# How much oxide do four layers make? Layer consumption and equivalent thickness of a native oxide

A layered semiconductor that oxidises from its surface loses whole layers and gains an oxide film. Two lengths describe the exchange: the thickness of the new oxide, and the thickness of a reference dielectric with the same capacitance per area. Both follow from counting metal atoms and applying Gauss's law. At each pause, write down your own answer before you read on.

## 1. Premises and conventions

The semiconductor is a stack of identical layers with the spacing $c$ between equivalent planes of neighbouring layers. Each layer is allotted a slab of height $c$, bounded by the middle planes of the gaps on either side. The outermost slab is drawn by the same rule. Thus $p$ layers occupy the height $pc$, gaps included.

The premises are:

1. **Full conversion.** The outer $p$ layers turn entirely into oxide, and the layers beneath them keep their structure and spacing.
2. **Metal retention.** Every metal atom of the converted layers ends up in the oxide above the same piece of substrate. The chalcogen leaves the film. Section 4 relaxes the retention of the metal.
3. **Fixed lateral area.** The oxide covers the area that the converted layers covered.
4. **Uniform film.** The oxide has one thickness $t$, one composition and no voids.
5. **Uniform permittivity.** The oxide has a single static relative permittivity $k$ along the film normal, and it holds no free charge.
6. **Planar field.** The field in the oxide points along the film normal and does not vary laterally, so edge fields are left out.

For a diselenide becoming a dioxide, the metal balance can be written as

$$\mathrm{HfSe_2 + O_2 \rightarrow HfO_2 + 2\,Se}.$$

One hafnium atom stands on each side. The form in which selenium departs does not enter the balance of the metal.

Two volumes are needed:

- $V_s$ is the semiconductor volume per metal atom, with the gap between layers included.
- $V_o$ is the oxide volume per metal atom.

If a unit cell of the oxide has volume $\Omega$ and holds $Z$ metal atoms, then $V_o=\Omega/Z$. The division is by metal atoms, because these are what the conversion conserves.

> **Pause 1.** An oxide has two metal atoms in each formula unit. Is $V_o$ the volume of a formula unit, or half of it?

It is half. Using the whole volume would count each metal atom as if it brought a second one with it, and would double the predicted thickness.

## 2. Count the metal atoms

Let $A_s$ be the in-plane area per metal atom in one layer. Since the slab of one layer has height $c$,

$$V_s=A_s c. \tag{1}$$

A piece of film with lateral area $A$ contains $A/A_s$ metal atoms per layer. The $p$ converted layers therefore contain

$$N=\frac{pA}{A_s}=\frac{pcA}{V_s} \tag{2}$$

metal atoms. The second form uses equation (1). It also says that the number of atoms is the consumed volume $pcA$ divided by the volume per atom.

> **Pause 2.** You know how many metal atoms enter the oxide, and how much oxide volume belongs to each. Which premise do you need to turn this volume into a thickness?

You need the fixed lateral area. By metal retention, the oxide contains the same $N$ metal atoms, so its volume is $NV_o$. By the third and fourth premises this volume is also $At$. Hence

$$At=NV_o=\frac{pcA}{V_s}V_o .$$

Dividing by $A$ gives the first result:

$$\boxed{\,t=pc\,\frac{V_o}{V_s}\,} \tag{3}$$

It is convenient to name the volume ratio

$$r=\frac{V_o}{V_s},\qquad t=rpc .$$

Each converted layer adds the thickness $rc$ to the oxide. If $r<1$, the oxide is thinner than the semiconductor it replaced; if $r>1$, it is thicker.

> **Pause 3.** Suppose that the gaps between the layers were wider, so that $c$ doubled while $A_s$ stayed the same. What would happen to the oxide thickness made from $p$ layers?

Nothing. Doubling $c$ doubles the consumed height $pc$, but it also doubles $V_s$. Inserting equation (1) into equation (3) shows the cancellation:

$$t=\frac{pV_o}{A_s}. \tag{4}$$

The gap holds no metal, so widening it supplies no further oxide. Equation (4) is also a check on the inputs: the spacing used for $pc$ must be the one used for $V_s$. If the gap is included in one and left out of the other, the cancellation is lost and the thickness is wrong.

## 3. Where does the surface go?

Let the stack have $n$ layers before oxidation, with $n\ge p$. Its initial height is $nc$. Afterwards, $n-p$ semiconductor layers lie under an oxide of thickness $t$, and the height is $(n-p)c+t$. The change in height is

$$\Delta h=(n-p)c+t-nc=t-pc=pc\,(r-1). \tag{5}$$

> **Pause 4.** For $r<1$, does the outer surface rise or sink? How far below the original surface does the new semiconductor–oxide interface lie?

The surface sinks, because $\Delta h$ is negative. The interface lies $pc$ below the original surface, but $t$ below the new one. A measured oxide thickness $t$ thus converts to consumed layers through

$$p=\frac{t}{rc}. \tag{6}$$

Dividing $t$ by $c$ alone would give $rp$ instead of $p$. For $r<1$ that undercounts the lost layers.

### Why the cube root does not appear

A volume ratio may suggest a length ratio $r^{1/3}$. That answer belongs to another constraint. If a body changes every length by the same factor $s$, its volume changes by $s^3$, so

$$s^3=r,\qquad s=r^{1/3}.$$

The thickness would then be $r^{1/3}pc$, and the lateral area would change by $s^2=r^{2/3}$. With the lateral area fixed, both in-plane factors equal 1 and the normal direction takes the whole factor $r$.

> **Pause 5.** For $0<r<1$, which constraint gives the thinner oxide?

Write $r=r^{1/3}r^{2/3}$. Since $r^{2/3}<1$, it follows that $r<r^{1/3}$. The fixed-area oxide is thinner. The uniformly shrinking body has the same volume on a smaller area, which leaves it thicker.

## 4. What if some metal is lost?

Let a fraction $f$ of the metal atoms in the converted layers remain in the oxide, with $0<f\le1$. The oxide now contains $fN$ metal atoms. The volume balance becomes

$$At=fNV_o,\qquad t=f\,pc\,\frac{V_o}{V_s}. \tag{7}$$

> **Pause 6.** Can equation (3) keep its form if $V_s$ is defined differently?

Yes. Define $V_s'$ as the consumed semiconductor volume per *retained* metal atom. The consumed volume is $pcA$ and the retained number is $fN$, so

$$V_s'=\frac{pcA}{fN}=\frac{V_s}{f}.$$

Then $t=pcV_o/V_s'$, which has the form of equation (3). The two definitions agree for $f=1$. One must apply the loss once: either through the factor $f$ or through $V_s'$. The following sections use $f=1$.

## 5. From thickness to capacitance

Place the oxide between two plane electrodes and let $D$ be the magnitude of the electric displacement along the normal. Since the oxide holds no free charge, Gauss's law makes $D$ independent of depth. At an electrode, $D$ equals the magnitude of the free charge per area.

The field in the oxide is $D/(\varepsilon_0k)$. Integrating it across the film gives the voltage

$$U=\int_0^t\frac{D}{\varepsilon_0k}\,dz=\frac{Dt}{\varepsilon_0k}. \tag{8}$$

The capacitance per area is the charge per area divided by the voltage:

$$C=\frac{D}{U}=\frac{\varepsilon_0k}{t}. \tag{9}$$

The equivalent oxide thickness, written $t_{\mathrm{eq}}$, is defined as the thickness of a reference film with the same capacitance per area. By convention, the reference film has the relative permittivity $k_{\mathrm{ref}}$ = 3.9, the value assigned to silicon dioxide in this definition.

> **Pause 7.** The native oxide has $k>k_{\mathrm{ref}}$. Must the equivalent reference film be thicker or thinner than the native oxide?

It must be thinner. A lower permittivity reduces the capacitance, and a smaller thickness has to restore it. The definition reads

$$\frac{\varepsilon_0k_{\mathrm{ref}}}{t_{\mathrm{eq}}}=\frac{\varepsilon_0k}{t}.$$

Solving for $t_{\mathrm{eq}}$ gives

$$t_{\mathrm{eq}}=t\,\frac{k_{\mathrm{ref}}}{k}.$$

Now insert the oxide thickness from equation (3):

$$\boxed{\,t_{\mathrm{eq}}=pc\,\frac{V_o}{V_s}\,\frac{k_{\mathrm{ref}}}{k}\,} \tag{10}$$

The two ratios have separate tasks. The volume ratio converts consumed semiconductor into physical oxide. The permittivity ratio converts physical oxide into reference dielectric.

> **Pause 8.** At what permittivity does the equivalent thickness equal the consumed semiconductor thickness $pc$?

Setting $t_{\mathrm{eq}}=pc$ in equation (10) gives $k=rk_{\mathrm{ref}}$. For a larger $k$, the equivalent thickness is smaller than $pc$. When $r<1$, this threshold lies below $k_{\mathrm{ref}}$, because the physical oxide is already thinner than the layers it replaced.

## 6. Using the result in a gate stack

Let a deposited dielectric of thickness $t_d$ and relative permittivity $k_d$ lie on the native oxide. Assume that it too has no free charge, and that none sits at the interface between the two films. Then the same $D$ passes through both, and their voltages add:

$$U=\frac{D}{\varepsilon_0}\left(\frac{t}{k}+\frac{t_d}{k_d}\right).$$

Equating this to the voltage $Dt_{\mathrm{eq,stack}}/(\varepsilon_0k_{\mathrm{ref}})$ across one reference film gives

$$t_{\mathrm{eq,stack}}=k_{\mathrm{ref}}\left(\frac{t}{k}+\frac{t_d}{k_d}\right). \tag{11}$$

> **Pause 9.** Does converting another semiconductor layer raise or lower the gate-dielectric capacitance per area, if the deposited film stays unchanged?

It lowers it. The extra layer increases $t$ by $rc$, and hence increases the equivalent thickness by

$$\Delta t_{\mathrm{eq}}=rc\,\frac{k_{\mathrm{ref}}}{k}=\frac{V_o}{A_s}\frac{k_{\mathrm{ref}}}{k}. \tag{12}$$

The same step removes one layer from the channel. Equation (12) is therefore the dielectric cost of one converted layer. If the native oxide may contribute at most $t_{\max}$ to the equivalent thickness, the number of converted layers must satisfy

$$p\le\frac{t_{\max}}{\Delta t_{\mathrm{eq}}}.$$

Since $p$ counts whole layers, the largest permitted value is the right-hand side rounded down.

## 7. Illustration: four HfSe₂ layers converted to HfO₂

Consider a model of this conversion with $p$ = 4 and full metal retention. In each model layer the metal atoms form a triangular lattice with one atom per primitive cell. The cell is spanned by two vectors of length $a$ at an angle of 120°, so its area is

$$A_s=a^2\sin120^\circ=\frac{\sqrt3}{2}a^2 .$$

The following parameters are assumed. The results belong to this model and are not measured properties of the two compounds.

| Assumed parameter | Value |
|---|---:|
| In-plane lattice constant $a$ | 0.37 nm |
| Layer spacing $c$ | 0.62 nm |
| Oxide volume per Hf atom $V_o$ | 0.035 nm³ |
| Oxide relative permittivity $k$ | 18 |

> **Pause 10.** Before calculating, choose the quickest route to $t$. Which assumed parameter can you omit?

Equation (4) omits the layer spacing. The full route through equation (3) is useful as well, because it shows the amount of semiconductor consumed.

**Semiconductor volume.** The area per Hf atom is $A_s$ = 0.119 nm². Multiplication by $c$ gives $V_s$ = 0.0735 nm³.

**Volume ratio.** Dividing the two volumes gives $r=V_o/V_s$ = 0.476. This is below 1, so the model oxide is thinner than the layers it replaces.

**Consumed thickness.** The four layers occupied $pc$ = 2.48 nm.

**Oxide thickness.** Equation (3) gives $t$ = 1.18 nm. As a check by counting, the converted layers supply 33.7 Hf atoms per nm². Multiplying this areal density by $V_o$ returns 1.18 nm.

**Surface position.** The outer surface sinks by $pc-t$ = 1.30 nm.

**Equivalent oxide thickness.** With the reference permittivity 3.9, equation (10) gives $t_{\mathrm{eq}}$ = 0.256 nm. The corresponding capacitance per area is 0.135 F/m².

In this model, four lost layers thus become 1.18 nm of oxide, which counts as 0.256 nm of reference dielectric. Each converted layer contributes 0.0640 nm to that equivalent thickness.

The equivalent thickness falls below the consumed thickness $pc$ at $k=rk_{\mathrm{ref}}$ = 1.86, but below the physical oxide thickness $t$ only at $k=k_{\mathrm{ref}}$ = 3.9. The plot shows these three thicknesses against the permittivity $k$ of the native oxide, with $p$ = 4, $a$ = 0.37 nm, $c$ = 0.62 nm and $V_o$ = 0.035 nm³ held fixed.

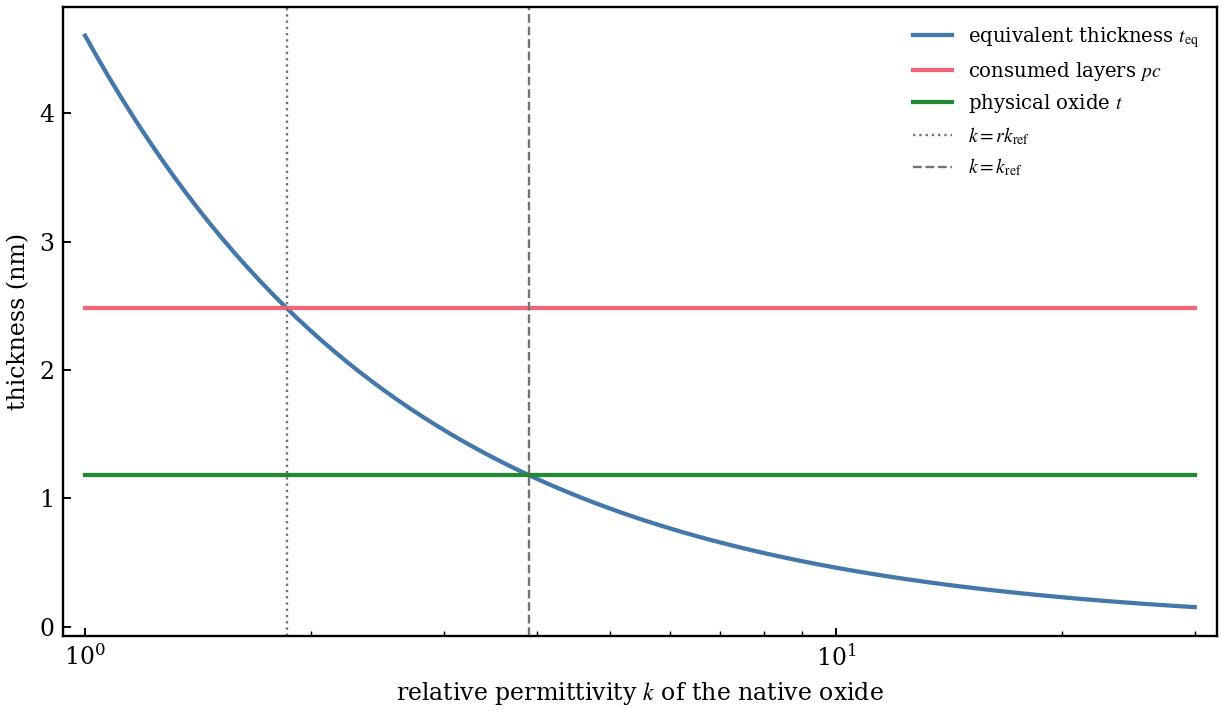

